\section*{The efficiency limit of an intermediate-band solar cell: a ZnTe:O model cell}

\subsection*{1. Model, units and result}

An intermediate-band cell has three bands: a valence band V, an intermediate band I and a conduction band C. The external contacts touch V and C. Photons can lift electrons from V to C directly, or in two steps through I. The model absorber treated here stands for a ZnTe:O highly mismatched alloy. Its gaps are assumed parameters, so the efficiencies belong to the model.

Let the smaller partial gap $E_1$ lie between I and C, and the larger one $E_2$ between V and I. Band I has zero width, so the full gap is
\begin{equation}
E_3=E_1+E_2 .
\end{equation}
Absorption does not overlap. Photons with $E_1<E<E_2$ drive I--C, photons with $E_2<E<E_3$ drive V--I, and photons with $E>E_3$ drive V--C. These are windows 1, 2 and 3. Photons below $E_1$ are not absorbed.

The further premises are as follows.
\begin{itemize}
\item Every photon inside a window is absorbed. A perfect rear mirror leaves the front hemisphere as the one path for light.
\item Recombination is radiative, and each net absorbed photon transfers one electron.
\item Carriers within each band are in equilibrium at the cell temperature $T_a$. Transport and contacts cause no loss.
\item No current is drawn from I.
\item The Sun is a black body at $T_s$ that fills a fraction $f$ of the cell's acceptance, weighted by the cosine of incidence. The remaining directions are dark.
\end{itemize}
The cell is at 300 K and the assumed solar temperature is 6000 K. Full concentration means $f=1$. One sun means $f=1/X$ with an assumed ratio $X=$ 46050.

The result to be derived is an efficiency of 63.2\% at full concentration for assumed gaps of 0.71, 1.24 and 1.95 eV, and of 46.8\% at one sun for assumed gaps of 0.92, 1.48 and 2.40 eV.

\paragraph{Scaled quantities.} Energies are measured in $kT_a$: $\varepsilon_i=E_i/kT_a$, $y=E/kT_a$, and $r=T_a/T_s$. The density of photon states is $8\pi E^2/(h^3c^3)$. Isotropic light sends $c/4$ times its photon density through a surface, which gives $2\pi E^2/(h^3c^2)$ per unit energy and unit occupancy. Photon fluxes are therefore measured in the unit
\begin{equation}
\Gamma=\frac{2\pi (kT_a)^3}{h^3c^2}.
\end{equation}

One integral serves for sunlight and for emission:
\begin{equation}
K(u,s)=\int_u^\infty\frac{y^2\,dy}{e^{\,y-u+s}-1},\qquad s>0 .
\end{equation}
Expanding the denominator in powers of $e^{-(y-u+s)}$ and integrating term by term gives
\begin{equation}
K(u,s)=\sum_{n=1}^{\infty}e^{-ns}\left(\frac{u^2}{n}+\frac{2u}{n^2}+\frac{2}{n^3}\right)
=-u^2\ln(1-e^{-s})+2u\,\mathrm{Li}_2(e^{-s})+2\,\mathrm{Li}_3(e^{-s}).
\end{equation}
Sunlight has occupancy $1/(e^{ry}-1)$. Substituting $ry$ for the integration variable gives the solar photon flux above an edge $\varepsilon$,
\begin{equation}
H(\varepsilon)=\frac{f}{r^3}K(r\varepsilon,r\varepsilon).
\end{equation}
The three windows receive
\begin{equation}
S_1=H(\varepsilon_1)-H(\varepsilon_2),\qquad S_2=H(\varepsilon_2)-H(\varepsilon_3),\qquad S_3=H(\varepsilon_3).
\end{equation}

\subsection*{2. First derivation: electron and photon rates}

\paragraph{Step 1: the emitted light.} Take a lower state with occupancy $f_l$ and an upper state with occupancy $f_u$, separated by the photon energy $E$. Let $n$ be the occupancy of a light mode along its path $z$. Absorption is proportional to $f_l(1-f_u)n$, and emission to $f_u(1-f_l)(1+n)$, with the same coefficient $A$. The difference is
\begin{equation}
\frac{dn}{dz}=A\left[f_u(1-f_l)-(f_l-f_u)n\right]=\kappa\,(n_e-n),\qquad
\kappa=A(f_l-f_u),\quad n_e=\frac{f_u(1-f_l)}{f_l-f_u}.
\end{equation}
Each band has a Fermi distribution with its own quasi-Fermi level. If the two levels are separated by $\mu$, inserting the distributions yields
\begin{equation}
n_e=\frac{1}{e^{(E-\mu)/kT_a}-1}.
\end{equation}
The energies of the individual states have dropped out, so all pairs that share $E$ and $\mu$ drive the mode towards the same $n_e$. For $E>\mu$ the coefficient $\kappa$ is positive and
\begin{equation}
n(z)=n(0)e^{-\kappa z}+n_e\left(1-e^{-\kappa z}\right).
\end{equation}
In the limit of large $\kappa z$ the incoming light is absorbed and the outgoing light has occupancy $n_e$.

\paragraph{Step 2: net rates.} Let $\mu_1$, $\mu_2$ and $\mu_3$ be the quasi-Fermi separations for I--C, V--I and V--C. Define the distance of each from its gap by
\begin{equation}
s_i=\varepsilon_i-\frac{\mu_i}{kT_a}.
\end{equation}
The net number of photons absorbed in window $i$ is the incoming minus the outgoing flux,
\begin{equation}
N_i=S_i-K(\varepsilon_i,s_i).
\end{equation}
For windows 1 and 2 the emission integral strictly ends at the upper window edge. The part beyond that edge is less than $10^{-6}$ of $K$ at both operating points found below, and it is dropped.

\paragraph{Step 3: three levels, two contacts.} Quasi-Fermi separations add along the ladder of bands, and the contacts sense the outer two levels:
\begin{equation}
qV=\mu_3=\mu_1+\mu_2,\qquad s_3=s_1+s_2 .
\end{equation}
The second relation follows from the first because $\varepsilon_3=\varepsilon_1+\varepsilon_2$. Band I gains electrons at the rate $N_2$ and loses them at the rate $N_1$. With no contact to I, steady state requires
\begin{equation}
N_1=N_2\equiv j .
\end{equation}

\paragraph{Step 4: solve the balance.} Using $j$ as the free variable separates the unknowns:
\begin{equation}
K(\varepsilon_1,s_1)=S_1-j,\qquad K(\varepsilon_2,s_2)=S_2-j .
\end{equation}
At fixed $u$, $K(u,s)$ falls continuously from infinity at $s\to0$ to zero at $s\to\infty$. Each equation therefore has one solution for every $j$ below the smaller of $S_1$ and $S_2$. The two partial transitions act like two cells in series: they carry the same current and their voltages add. The direct V--C transition lies in parallel with that pair.

\paragraph{Step 5: power.} Electrons enter C from I at the rate $j$ and from V at the rate $N_3$. Hence
\begin{equation}
J=q\Gamma\,(j+N_3),\qquad qV=kT_a(\varepsilon_3-s_1-s_2),
\end{equation}
and the efficiency is
\begin{equation}
\eta(j)=\frac{\Gamma kT_a\,(\varepsilon_3-s_1-s_2)\left[j+S_3-K(\varepsilon_3,s_1+s_2)\right]}{f\sigma T_s^4}.
\end{equation}
Here $\sigma$ is the Stefan--Boltzmann constant. Maximizing over the single variable $j$ gives 63.2\% for the full-concentration gaps and 46.8\% for the one-sun gaps.

\paragraph{Step 6: compare neighbouring gaps.} The table repeats the maximization with both partial gaps displaced by an assumed step of 0.05 eV. A plus sign means a larger gap.

\begin{center}
\begin{tabular}{lcc}
Change of $(E_1,E_2)$ & Full concentration, \% & One sun, \% \\ \hline
none & 63.16 & 46.77 \\
$(+,+)$ & 63.04 & 46.68 \\
$(-,-)$ & 62.95 & 46.69 \\
$(+,-)$ & 58.18 & 42.95 \\
$(-,+)$ & 60.70 & 45.51 \\
\end{tabular}
\end{center}

In each column the undisplaced pair gives the highest of the five efficiencies. The comparison covers the listed pairs.

\subsection*{3. Second derivation: reversible work and multipliers}

This route starts from the entropy of light. It needs neither Fermi distributions nor transition rates.

\paragraph{Step 1: work per transferred electron.} A light mode of occupancy $n$ has entropy
\begin{equation}
\mathcal S=k\left[(1+n)\ln(1+n)-n\ln n\right],\qquad
\frac{d\mathcal S}{dn}=k\ln\frac{1+n}{n}.
\end{equation}
Assign to the outgoing light at energy $E$ a temperature $\theta$ through $E/\theta=d\mathcal S/dn$. This is the temperature of a black body with the same occupancy at that energy.

Now let the absorber exchange one photon reversibly with its own outgoing light. It receives energy $E$ and entropy $E/\theta$. The entropy must be passed to the surroundings at $T_a$, which takes heat $T_aE/\theta$. The remaining work is the Carnot value
\begin{equation}
W=E\left(1-\frac{T_a}{\theta}\right)=E-kT_a\ln\frac{1+n}{n}.
\end{equation}
This work is stored as free energy of the transferred electron. Carriers in each band are in equilibrium at $T_a$, so an electron taken from one band and added to another has the same free energy whatever photon moved it. Within window $i$ the work is therefore a constant $W_i$. Solving for the occupancy gives
\begin{equation}
n=\frac{1}{e^{(E-W_i)/kT_a}-1}.
\end{equation}
The emission law has now followed from the second law of thermodynamics and equilibrium within the bands.

\paragraph{Step 2: work of the whole cell.} A solar photon arrives with a different occupancy, but after equilibration it leaves the same transferred electron with free energy $W_i$. Any excess is dissipated as heat. With $w_i=W_i/kT_a$, the scaled power is
\begin{equation}
p=w_1N_1+w_2N_2+w_3N_3,\qquad N_i=S_i-K(\varepsilon_i,\varepsilon_i-w_i).
\end{equation}
Free energy is a function of state. Moving an electron from V to C directly or through I must store the same amount, so $w_3=w_1+w_2$. Reversible contacts deliver this work electrically, which means $qV=kT_aw_3$. Charge conservation in I again requires $N_1=N_2$. The power becomes
\begin{equation}
p=w_3(N_1+N_3).
\end{equation}

\paragraph{Step 3: maximize with a constraint.} Treat $w_1$ and $w_2$ as variables and attach a multiplier $\lambda$ to the charge balance:
\begin{equation}
\mathcal L=(w_1+w_2)(N_1+N_3)+\lambda\,(N_2-N_1).
\end{equation}
Define the positive slopes $G_i=-\partial N_i/\partial w_i$. Differentiating the closed form of $K$ gives, with $s_i=\varepsilon_i-w_i$,
\begin{equation}
G_i=\frac{\varepsilon_i^2}{e^{s_i}-1}-2\varepsilon_i\ln(1-e^{-s_i})+2\,\mathrm{Li}_2(e^{-s_i}).
\end{equation}
Setting the derivatives of $\mathcal L$ with respect to $w_1$ and $w_2$ to zero yields
\begin{align}
N_1+N_3-w_3G_3-(w_3-\lambda)G_1&=0,\\
N_1+N_3-w_3G_3-\lambda G_2&=0 .
\end{align}
Subtracting the two lines gives $(w_3-\lambda)G_1=\lambda G_2$, so that
\begin{equation}
\lambda=w_3\frac{G_1}{G_1+G_2}.
\end{equation}
Inserting $\lambda$ into the second line gives the operating condition
\begin{equation}
\frac{N_1+N_3}{w_3}=G_3+\frac{G_1G_2}{G_1+G_2}.
\end{equation}
The left side is the load conductance in scaled units. The right side is the differential conductance of transition 3 in parallel with the series pair 1 and 2. Maximum power thus occurs when these conductances match.

\paragraph{Step 4: evaluate.} The operating condition and $N_1=N_2$ are two equations for $s_1$ and $s_2$. Their solutions give the following operating points.

\begin{center}
\begin{tabular}{lcc}
Quantity & Full concentration & One sun \\ \hline
$s_1$ & 1.40 & 12.2 \\
$s_2$ & 3.21 & 13.8 \\
Voltage, V & 1.83 & 1.73 \\
Current density, A/cm$^2$ & 2540 & 0.0432 \\
Efficiency, \% & 63.2 & 46.8 \\
\end{tabular}
\end{center}

The efficiencies agree with the direct search over $j$ in the first derivation. At full concentration, integrating the Carnot work over the three windows, photon energy by photon energy, gives the same efficiency again.

Step 4, the evaluation of the operating points, is illustrated by the efficiency as a function of voltage, with $N_1=N_2$ imposed at every voltage. The temperatures are fixed at $T_a=$ 300 K and $T_s=$ 6000 K, and the partial gaps at 0.71 and 1.24 eV for full concentration and 0.92 and 1.48 eV for one sun. Each curve peaks at the voltage found from the operating condition, 1.83 V at full concentration and 1.73 V at one sun, and falls off on both sides.

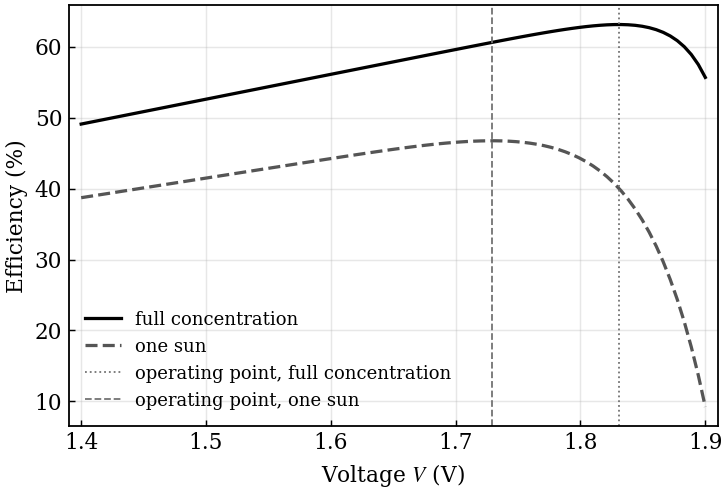

\paragraph{What the multiplier tells a designer.} Suppose a small extra photon flux $\delta$ enters window 2. The constraint becomes $N_2+\delta=N_1$. By the envelope theorem the maximum scaled power rises by $\lambda\delta$. The same flux added to window 1 raises it by $(w_3-\lambda)\delta$, and in window 3 by $w_3\delta$. At the full-concentration operating point an extra photon in window 2 is worth 72.3\% of $qV$, and one in window 1 is worth 27.7\%. The window with the smaller slope $G$ has the more valuable photons.

\subsection*{4. What each route assumes}

Both routes use the premises of Section 1: separate absorption windows, complete absorption, radiative recombination, equilibrium within each band, lossless transport and no current from I. Both also use the stated solar temperature and angular fraction.

The \textbf{rate derivation} additionally assumes
\begin{itemize}
\item Fermi distributions with three quasi-Fermi levels, each constant through the absorber;
\item equal coefficients for absorption and stimulated emission, with spontaneous emission entering through the factor $1+n$;
\item an optical path long enough to bring the outgoing light to $n_e$, with $E>\mu_i$ in every window.
\end{itemize}
Its addition rule $qV=\mu_1+\mu_2$ comes from the positions of the three levels.

The \textbf{thermodynamic derivation} additionally assumes
\begin{itemize}
\item the entropy formula for a light mode;
\item reversible exchange between the carriers and their own outgoing light;
\item reversible delivery of the carriers' free energy at the contacts;
\item a power maximum in the interior of the allowed range, where the derivatives vanish.
\end{itemize}
Its addition rule comes from free energy being a function of state. The balance $N_1=N_2$ is charge conservation in both routes.

Under these premises the model limit is 63.2\% at full concentration for gaps of 0.71, 1.24 and 1.95 eV, and 46.8\% at one sun for gaps of 0.92, 1.48 and 2.40 eV, each pair being the best of the five compared.